# Fixman's theorem and the compensating potential

A bond of fixed length can be modelled by a constraint, which removes a coordinate from the mechanics (the *rigid* model), or by a spring whose force constant tends to infinity (the *stiff* model). Both confine the system to the same surface in configuration space. Their canonical distributions on that surface differ by the square root of a determinant, which an added potential cancels.

## 1. Premises and conventions

**P1. Mechanics.** There are $N$ classical point particles with $n=3N$ Cartesian coordinates $x_i$. The mass matrix $M$ is constant and diagonal, with positive entries $M_i$. The potential $U(x)$ is smooth and independent of the masses.

**P2. Constraints.** The surface $\Sigma$ is defined by $c$ equations $\sigma_a(x)=0$. The $\sigma_a$ are smooth and independent of time and of the masses. The $c\times n$ matrix $D_{ai}=\partial\sigma_a/\partial x_i$ has rank $c$ on $\Sigma$.

**P3. Coordinates.** A set of $f=n-c$ soft coordinates $q$ completes the $\sigma_a$ to a coordinate system. The map $x(q,\sigma)$ is smooth and its Jacobian $J=\partial x/\partial(q,\sigma)$ is invertible, apart from sets of zero measure in configuration space and in $\Sigma$.

**P4. Ensemble.** Each model is canonical in its own phase space at temperature $T$, with $\beta=1/kT$ and $k$ Boltzmann's constant. Each conjugate pair contributes a factor $1/h$ to the measure. Constant symmetry factors are omitted.

**P5. Stiff model.** The potential is $U+\sigma^TK\sigma/2\varepsilon^2$, where $K$ is a constant, symmetric, positive definite matrix. The limit $\varepsilon\to0$ is taken at fixed $T$.

**P6. Convergence.** The weight $|\det J|\,e^{-\beta U}$ is bounded by an integrable function of $q$ times a polynomial in $|\sigma|$. The rigid model has a finite partition function. Observables $O(x)$ are bounded, continuous functions of the positions.

A subscript 0 on $U$ or $G$ means evaluation at $\sigma=0$. The subscripts s and r mark the stiff and rigid ensembles.

For a symmetric positive definite $l\times l$ matrix $S$, an orthogonal change of variables factorises the Gaussian integral into $l$ one-dimensional ones:

$$\int d^ly\;e^{-\beta y^TSy/2}=\frac{(2\pi kT)^{l/2}}{\sqrt{\det S}}.\tag{1}$$

## 2. The mass metric and its inverse

Split the Jacobian into its first $f$ and last $c$ columns, $J=(J_q,J_\sigma)$. Then $\dot x=J_q\dot q+J_\sigma\dot\sigma$, and the kinetic energy $\tfrac12\dot x^TM\dot x$ is a quadratic form in $(\dot q,\dot\sigma)$ with matrix

$$G=J^TMJ=\begin{pmatrix}A&B\\B^T&C\end{pmatrix},\qquad A=J_q^TMJ_q.\tag{2}$$

We call $G$ the full metric and $A$ the soft metric. Both are positive definite, because $M$ is positive definite and the columns of $J$ are independent. The product rule for determinants gives

$$\det G=\det M\,(\det J)^2.\tag{3}$$

By the chain rule, the rows of $J^{-1}$ are the Cartesian gradients of the $q$ and the $\sigma$. Its last $c$ rows therefore form $D$, and $J^{-1}J=1$ implies $DJ_q=0$. Invert (2):

$$G^{-1}=J^{-1}M^{-1}(J^{-1})^T=\begin{pmatrix}X&Y\\Y^T&Z\end{pmatrix}.\tag{4}$$

The lower right block is

$$Z=DM^{-1}D^T,\qquad Z_{ab}=\sum_i\frac1{M_i}\frac{\partial\sigma_a}{\partial x_i}\frac{\partial\sigma_b}{\partial x_i}.\tag{5}$$

This $c\times c$ matrix is positive definite by P2. It is built from the masses and the constraint gradients, so it can be evaluated without choosing soft coordinates.

## 3. The determinant identity

Three blocks of the equation $GG^{-1}=1$ read

$$AX+BY^T=1,\qquad AY+BZ=0,\qquad B^TY+CZ=1.\tag{6}$$

The second and third of these combine into

$$\begin{pmatrix}A&B\\B^T&C\end{pmatrix}\begin{pmatrix}1&Y\\0&Z\end{pmatrix}=\begin{pmatrix}A&0\\B^T&1\end{pmatrix}.$$

The determinant of a block triangular matrix is the product of the determinants of its diagonal blocks. Taking determinants on both sides gives

$$\boxed{\det A=\det G\,\det Z.}\tag{7}$$

The identity holds at every point where $J$ is invertible, on $\Sigma$ or off it.

## 4. The stiff ensemble

At finite $\varepsilon$ the system is unconstrained and has $n$ Cartesian momenta. By (1) with $S=M^{-1}$, their integral is $(2\pi kT)^{n/2}\sqrt{\det M}$. Change the position variables with $d^nx=|\det J|\,dq\,d\sigma$ and use (3):

$$Q_\varepsilon=\Big(\frac{2\pi kT}{h^2}\Big)^{n/2}\int dq\,d\sigma\,\sqrt{\det G}\;e^{-\beta U}e^{-\beta\sigma^TK\sigma/2\varepsilon^2}.\tag{8}$$

Substitute $\sigma=\varepsilon s$, so that $d\sigma=\varepsilon^c\,ds$. The spring factor becomes $e^{-\beta s^TKs/2}$, which is independent of $\varepsilon$. The other factors are evaluated at $(q,\varepsilon s)$ and tend to their values on $\Sigma$.

For $\varepsilon\le1$, P6 bounds the integrand by an integrable function of $q$ times a polynomial in $|s|$ times a Gaussian. The dominated convergence theorem then allows the limit to be taken under the integral. The $s$ integral follows from (1):

$$\lim_{\varepsilon\to0}\frac{Q_\varepsilon}{\varepsilon^c}=\Big(\frac{2\pi kT}{h^2}\Big)^{n/2}\frac{(2\pi kT)^{c/2}}{\sqrt{\det K}}\int dq\,\sqrt{\det G_0}\;e^{-\beta U_0}.\tag{9}$$

The same steps apply with an observable $O$ in the integrand. The prefactors cancel in the average, which is therefore taken with the density

$$\rho_{\rm s}(q)\propto\sqrt{\det G_0}\;e^{-\beta U_0}.\tag{10}$$

Without springs, the joint density of $(q,\sigma)$ is proportional to $\sqrt{\det G}\,e^{-\beta U}$. Hence (10) is also the distribution of the unconstrained system conditioned on $\sigma=0$.

## 5. The rigid ensemble

The rigid model imposes $\sigma=0$ at all times, and so $\dot\sigma=0$ as well. By (2), its Lagrangian is $L=\tfrac12\dot q^TA\dot q-U_0$, with $A$ evaluated on $\Sigma$. The conjugate momenta are $p_q=A\dot q$, and the Legendre transformation gives

$$H_{\rm r}=\tfrac12p_q^TA^{-1}p_q+U_0(q).\tag{11}$$

The flow of $H_{\rm r}$ conserves $H_{\rm r}$ and, by Liouville's theorem, the measure $dq\,dp_q$. The canonical distribution $e^{-\beta H_{\rm r}}dq\,dp_q$ of P4 is thus stationary. Integrate over the $f$ momenta, using (1) with $S=A^{-1}$:

$$Q_{\rm r}=\Big(\frac{2\pi kT}{h^2}\Big)^{f/2}\int dq\,\sqrt{\det A}\;e^{-\beta U_0}.\tag{12}$$

The density of the soft coordinates is

$$\rho_{\rm r}(q)\propto\sqrt{\det A}\;e^{-\beta U_0}.\tag{13}$$

## 6. The theorem

Divide (13) by (10). The Boltzmann factors cancel, and (7) reduces the ratio of the metric factors to $\sqrt{\det Z}$. The constant of proportionality follows from integrating both sides over $q$.

**Fixman's theorem.** Under P1–P6,

$$\boxed{\rho_{\rm r}(q)=\frac{\sqrt{\det Z}}{\langle\sqrt{\det Z}\rangle_{\rm s}}\;\rho_{\rm s}(q).}\tag{14}$$

The rigid ensemble carries the extra weight $\sqrt{\det Z}$. The two distributions coincide if and only if $\det Z$ is constant on $\Sigma$.

**Compensating potential.** Add a potential $U_F$ to the rigid model. This leaves $A$ unchanged and multiplies (13) by $e^{-\beta U_F}$. The result equals $\rho_{\rm s}$ when $e^{-\beta U_F}\sqrt{\det Z}$ is constant on $\Sigma$, that is, for

$$\boxed{U_F=\frac{kT}{2}\ln\frac{\det Z}{z_0}.}\tag{15}$$

The arbitrary positive constant $z_0$ has the dimension of $\det Z$ and sets the zero of energy. The rigid model with potential $U+U_F$ reproduces every configurational average of the stiff model. The kinetic energies remain different: equipartition gives $fkT/2$ in the rigid model and $nkT/2$ in the stiff one.

**Reweighting.** Alternatively, solve (14) for $\rho_{\rm s}$ and normalise. Stiff averages then follow from samples of the uncompensated rigid ensemble:

$$\langle O\rangle_{\rm s}=\frac{\langle O\,(\det Z)^{-1/2}\rangle_{\rm r}}{\langle(\det Z)^{-1/2}\rangle_{\rm r}}.\tag{16}$$

**Free-energy profiles.** Let $\xi$ be one of the soft coordinates, $P(\xi)$ its marginal density, and $W(\xi)=-kT\ln P(\xi)$ up to a constant. Integrate $\rho_{\rm s}\propto\rho_{\rm r}e^{-\beta U_F}$ over the other soft coordinates. The right side becomes $P_{\rm r}(\xi)$ times the rigid average of $e^{-\beta U_F}$ at fixed $\xi$, so

$$W_{\rm s}(\xi)=W_{\rm r}(\xi)-kT\ln\langle e^{-\beta U_F}\rangle_{{\rm r},\xi}+\text{const}.\tag{17}$$

**Cartesian form.** By (3), the measure $\sqrt{\det G_0}\,dq$ is proportional to $\delta(\sigma)\,d^nx$, where $\delta(\sigma)=\prod_a\delta(\sigma_a)$. The two ensembles are therefore

$$\text{stiff: }e^{-\beta U}\delta(\sigma)\,d^nx,\qquad\text{rigid: }\sqrt{\det Z}\,e^{-\beta U}\delta(\sigma)\,d^nx.\tag{18}$$

The stiff distribution contains no masses. The rigid one depends on mass ratios through $Z$; a common scaling of all masses multiplies $\det Z$ by a constant and drops out.

## 7. The compensating potential as a vibrational free energy

The second relation in (6) gives $B=-AYZ^{-1}$. Inserting this in the first gives $X-YZ^{-1}Y^T=A^{-1}$. In the unconstrained system, with momenta $p=(p_q,p_\sigma)$, Hamilton's equations give $\dot\sigma=Y^Tp_q+Zp_\sigma$. Completing the square in $p_\sigma$ splits the kinetic energy:

$$\tfrac12p^TG^{-1}p=\tfrac12p_q^TA^{-1}p_q+\tfrac12\dot\sigma^TZ^{-1}\dot\sigma.\tag{19}$$

The first term is the kinetic energy in (11). The second is absent from the rigid model. At fixed $q$, $\sigma$ and $p_q$ we have $dp_\sigma=d\dot\sigma/\det Z$, so by (1) its integral over $p_\sigma$ is $(2\pi kT)^{c/2}(\det Z)^{-1/2}$. This factor does not contain $\varepsilon$, which is why it survives the stiff limit.

Now hold $q$ fixed and evaluate $Z$ on $\Sigma$. The second term of (19) and the spring energy define $c$ harmonic oscillators, $\ddot\sigma=-ZK\sigma/\varepsilon^2$. Their squared frequencies $\omega_a^2$ are the eigenvalues of $ZK/\varepsilon^2$, so

$$\prod_a\omega_a=\varepsilon^{-c}\sqrt{\det Z\,\det K}.$$

Use this product and (7) in (9), with $\hbar=h/2\pi$. To leading order in $\varepsilon$,

$$Q_\varepsilon\simeq\Big(\frac{2\pi kT}{h^2}\Big)^{f/2}\int dq\,\sqrt{\det A}\;e^{-\beta U_0}\prod_a\frac{kT}{\hbar\omega_a(q)}.\tag{20}$$

This is (12) with one classical oscillator partition function inserted for each constraint. The free energy of these oscillators is $kT\sum_a\ln(\hbar\omega_a/kT)$, which equals $U_F$ plus a term independent of $q$. The compensating potential thus restores the classical free energy of the vibrations that the constraints removed.

## 8. Choice of constraint functions

Relax P5 by letting $K$ depend smoothly on $q$, with its eigenvalues bounded below by a positive constant. The argument of Section 4 still applies, but $(\det K)^{-1/2}$ stays inside the $q$ integral in (9). The compensating potential becomes

$$U_F=\frac{kT}{2}\ln\det(ZK)+\text{const}.\tag{21}$$

Next describe the same surface by other functions $\sigma'$ that satisfy P2. On $\Sigma$ the rows of $D'$ and of $D$ span the same normal space. Hence $D'=\Gamma D$ with an invertible matrix $\Gamma(q)$, and

$$Z'=\Gamma Z\Gamma^T,\qquad\det Z'=(\det\Gamma)^2\det Z.$$

The rigid ensemble is unchanged, since (11) involves the surface and not the functions that define it. Expression (15), however, changes by $kT\ln|\det\Gamma|$, up to a constant. The reason is that constant springs in $\sigma'$ and constant springs in $\sigma$ define different stiff models.

To describe the same springs, use $\sigma'=\Gamma\sigma$ to first order in $\sigma$, which requires $K'=(\Gamma^{-1})^TK\Gamma^{-1}$. Then $\det(Z'K')=\det(ZK)$, and (21) is invariant. Formula (15) applies to those constraint functions for which $\det K$ is constant.

For a bond of length $b$ fixed at $d$, the choices $b-d$ and $b^2-d^2$ are related by the constant factor $2d$. They give the same compensating potential up to a constant.

## 9. The compensating force

In Cartesian coordinates, the compensated rigid model obeys

$$M\ddot x=-\nabla(U+U_F)+D^T\Lambda,\tag{22}$$

with $c$ Lagrange multipliers $\Lambda$. Multiplying by $J_q^T$ removes the last term, because $DJ_q=0$, and leaves Lagrange's equations for the soft coordinates.

The multipliers follow from $\ddot\sigma=D\ddot x+v=0$, where $v_a=\sum_{ij}\dot x_i\dot x_j\,\partial_i\partial_j\sigma_a$ and $\partial_i=\partial/\partial x_i$. Substituting (22) gives

$$Z\Lambda=DM^{-1}\nabla(U+U_F)-v.$$

The matrix that determines the constraint forces is thus the matrix that appears in $U_F$.

Jacobi's formula states that $\partial_i\ln\det Z=\operatorname{tr}(Z^{-1}\partial_iZ)$. Differentiating (5) produces two terms, which contribute equally to the trace because $Z^{-1}$ is symmetric. They cancel the factor $1/2$ in (15):

$$-\partial_iU_F=-kT\sum_{a,b}(Z^{-1})_{ab}\sum_j\frac{(\partial_i\partial_j\sigma_a)(\partial_j\sigma_b)}{M_j}.\tag{23}$$

The force vanishes for linear constraints. Two smooth continuations of $U_F$ away from $\Sigma$ have gradients on $\Sigma$ that differ by a combination of the rows of $D$. That difference is absorbed in $\Lambda$ and leaves the motion unchanged.

## 10. Water with fixed O–H bonds and a free bend

Take one molecule with masses $m_O$, $m_H$, $m_H$ and its centre of mass $\mathbf R$ confined to a finite volume. The bond vectors are $\mathbf b_i=\mathbf r_i-\mathbf r_O$ for $i=1,2$, with lengths $b_i$ and unit vectors $\mathbf e_i$. The bend angle $\theta$ is defined by $\cos\theta=\mathbf e_1\cdot\mathbf e_2$.

The constraints are $\sigma_i=b_i-d$, the matrix $K$ is constant, and $U=U_b(\theta)$. Thus $n=9$, $c=2$ and $f=7$. The soft coordinates are $\mathbf R$, three Euler angles and $\theta$.

**The matrix $Z$.** The gradient of $\sigma_i$ is $\mathbf e_i$ on hydrogen $i$, $-\mathbf e_i$ on the oxygen, and zero on the other hydrogen. The two gradients overlap on the oxygen, and (5) gives

$$Z=\begin{pmatrix}1/\mu&\cos\theta/m_O\\\cos\theta/m_O&1/\mu\end{pmatrix},\qquad\frac1\mu=\frac1{m_H}+\frac1{m_O}.\tag{24}$$

With $\lambda=\mu/m_O=m_H/(m_O+m_H)$, the eigenvalues are $(1\pm\lambda\cos\theta)/\mu$. Their product is

$$\det Z=\frac{1-\lambda^2\cos^2\theta}{\mu^2},\tag{25}$$

which is positive at all angles because $\lambda<1$.

**The full metric.** The map from the atomic positions to $(\mathbf R,\mathbf b_1,\mathbf b_2)$ has unit Jacobian. Write $\mathbf b_1$ in spherical coordinates, and $\mathbf b_2$ in spherical coordinates about $\mathbf e_1$ with polar angle $\theta$:

$$d^9x=b_1^2\,b_2^2\sin\theta\;d^3R\,d\Omega\,d\theta\,db_1\,db_2.$$

Here $d\Omega$ is the solid-angle element of $\mathbf e_1$ times the azimuth element of $\mathbf e_2$. It is the invariant measure on orientations, so it is the same for any choice of body frame at fixed $\theta$. Its Euler-angle density enters $\det G$ and $\det A$ through a common factor, which we omit. With $\det M=m_O^3m_H^6$, equation (3) gives

$$\det G_0=m_O^3\,m_H^6\,d^8\sin^2\theta.\tag{26}$$

**The soft metric.** A direct calculation of $\det A$ checks (7). Put $m_t=m_O+2m_H$, $\nu=m_O/m_t$ and $\gamma=\theta/2$. Use axes in the molecular plane, across and along the bisector, with the origin at the centre of mass. The hydrogens lie at $(\pm d\sin\gamma,\;\nu d\cos\gamma)$ and the oxygen at $(0,\;-(1-\nu)d\cos\gamma)$.

By mirror symmetry, these two axes and the normal are principal axes, and the bending motion carries no angular momentum. The kinetic energy therefore separates into translation, rotation and bending. Using $2m_H\nu^2+m_O(1-\nu)^2=2m_H\nu$, the moments of inertia and the bending element are

$$\begin{aligned}I_1&=2m_Hd^2\sin^2\gamma,&I_2&=2m_Hd^2\nu\cos^2\gamma,\\I_3&=I_1+I_2,&A_{\theta\theta}&=\tfrac12m_Hd^2(\cos^2\gamma+\nu\sin^2\gamma).\end{aligned}\tag{27}$$

Then $\det A=m_t^3I_1I_2I_3A_{\theta\theta}$. The half-angle formulas give $4\sin^2\gamma\cos^2\gamma=\sin^2\theta$ and

$$(\sin^2\gamma+\nu\cos^2\gamma)(\cos^2\gamma+\nu\sin^2\gamma)=\frac{(m_O+m_H)^2}{m_t^2}(1-\lambda^2\cos^2\theta).$$

Collecting the factors,

$$\det A=m_O\,m_H^4\,(m_O+m_H)^2\,d^8\sin^2\theta\,(1-\lambda^2\cos^2\theta).\tag{28}$$

This is the product of (25) and (26), as (7) requires.

**Angle distributions.** Integrate (10) and (13) over position and orientation:

$$P_{\rm s}(\theta)\propto\sin\theta\,e^{-\beta U_b},\qquad P_{\rm r}(\theta)\propto\sin\theta\,\sqrt{1-\lambda^2\cos^2\theta}\;e^{-\beta U_b}.\tag{29}$$

The bond length has dropped out. The square root lies between $\sqrt{1-\lambda^2}$ and 1. By (14), the ratio $P_{\rm r}/P_{\rm s}$ then lies between $(1-\lambda^2)^{1/2}$ and $(1-\lambda^2)^{-1/2}$ for any bend potential.

With $z_0=\mu^{-2}$, the compensating potential and its torque $\tau_F=-dU_F/d\theta$ are

$$U_F=\frac{kT}{2}\ln(1-\lambda^2\cos^2\theta),\qquad\tau_F=-\frac{kT\lambda^2\sin\theta\cos\theta}{1-\lambda^2\cos^2\theta}.\tag{30}$$

The extra rigid weight is largest at $\theta=\pi/2$. There $U_F$ has its maximum, and on either side its torque pushes the angle away from $\pi/2$.

If a third constraint fixes the H–H distance at a nonlinear geometry, every element of $Z$ is set by the masses and the fixed angles of the triangle. Then $\det Z$ is constant, and the fully rigid molecule needs no compensating potential.

**Bias of averages.** Expand the square root in (29) as $1-\tfrac12\lambda^2\cos^2\theta$, in both the weight and its normalisation. To order $\lambda^2$,

$$\langle O\rangle_{\rm r}-\langle O\rangle_{\rm s}\simeq-\frac{\lambda^2}{2}\Big[\langle O\cos^2\theta\rangle_{\rm s}-\langle O\rangle_{\rm s}\langle\cos^2\theta\rangle_{\rm s}\Big].\tag{31}$$

For $U_b=0$, $\cos\theta$ is uniform on $[-1,1]$ in the stiff ensemble, so $\langle\cos^2\theta\rangle_{\rm s}=1/3$ and $\langle\cos^4\theta\rangle_{\rm s}=1/5$. The bias of $\langle\cos^2\theta\rangle$ is then $-2\lambda^2/45$.

For $U_b=\tfrac12\kappa(\theta-\theta_0)^2$ with $0<\theta_0<\pi$, work to leading order in $kT/\kappa$. Then $P_{\rm s}$ is a Gaussian of variance $kT/\kappa$, and $\cos^2\theta$ may be linearised about $\theta_0$ with slope $-2\sin\theta_0\cos\theta_0$. Equation (31) gives

$$\langle\theta\rangle_{\rm r}-\langle\theta\rangle_{\rm s}\simeq\lambda^2\,\frac{kT}{\kappa}\sin\theta_0\cos\theta_0.\tag{32}$$

To this order the bias equals $-\tau_F(\theta_0)/\kappa$, the opposite of the displacement produced by the compensating torque.

## 11. Numerical illustration

Take a molecule of water vapour at $T$ = 300 K, with $m_H$ = 1.008 amu and $m_O$ = 15.999 amu. Assume a harmonic bend with $\theta_0$ = 105° and $\kappa$ = 4 eV/rad². The results are those of this classical model.

The masses give $\lambda$ = 0.0593 and $\lambda^2$ = 0.00351. By the bound that follows (29), $P_{\rm r}$ differs from $P_{\rm s}$ by at most 0.176 % at any angle. From (30), $U_F$ at $\theta=\pi/2$ lies 0.0455 meV above its value at the linear geometry. At $\theta_0$ the torque is 0.0227 meV/rad and acts to open the angle.

By (14), the ratio $P_{\rm r}/P_{\rm s}$ is the square root in (29) divided by its stiff average; the figure shows its departure from 1 for $\lambda$ = 0.0593, both with $U_b=0$ and with the harmonic bend at $T$ = 300 K. The bend potential enters only through the normalisation, so both curves peak at $\theta=\pi/2$ and fall toward the linear geometries, where they stay above the lower bound $\sqrt{1-\lambda^2}-1$. Adding $U_F$ to the rigid model brings the departure to zero at every angle.

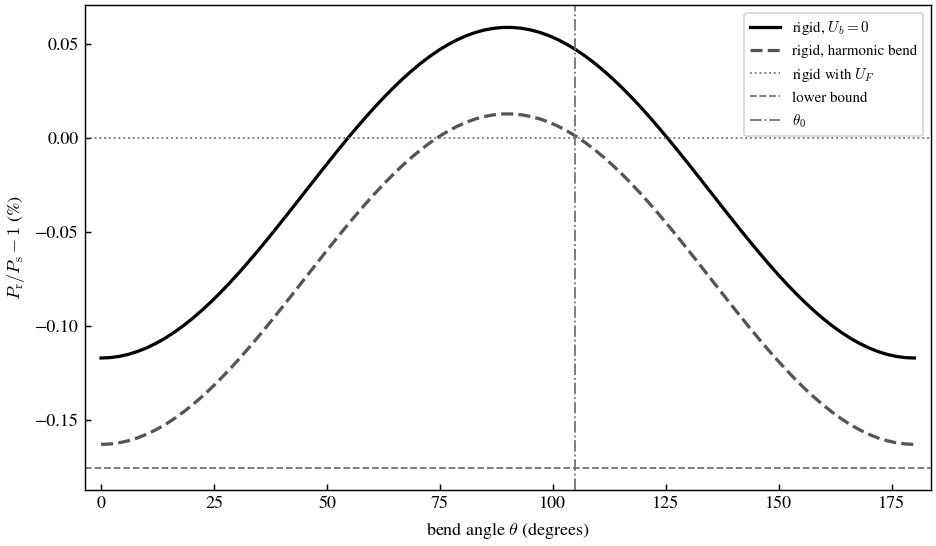

The table gives averages by quadrature over $0\le\theta\le\pi$, with the bend potential switched on and off. The stiff row uses (26). The rigid rows use $\det A$ formed from (27), and the last row includes $e^{-\beta U_F}$ from (30).

| Ensemble | $\langle\theta\rangle$ in degrees, harmonic bend | $\langle\cos^2\theta\rangle$, $U_b=0$ |
|---|---|---|
| Stiff | 104.90078 | 0.333333 |
| Rigid | 104.90046 | 0.333177 |
| Rigid with $U_F$ | 104.90078 | 0.333333 |

With $U_b=0$, the constraints change $\langle\cos^2\theta\rangle$ by −1.56 × 10⁻⁴, against −1.56 × 10⁻⁴ from the expansion. With the harmonic bend, they change the mean angle by −3.17 × 10⁻⁴ degrees, toward $\pi/2$, against −3.25 × 10⁻⁴ degrees from (32). The size of this shift is a fraction 6.9 × 10⁻⁵ of the standard deviation of the angle in the stiff ensemble, which is 4.59°. In both columns the compensating potential removes the bias and restores the stiff average.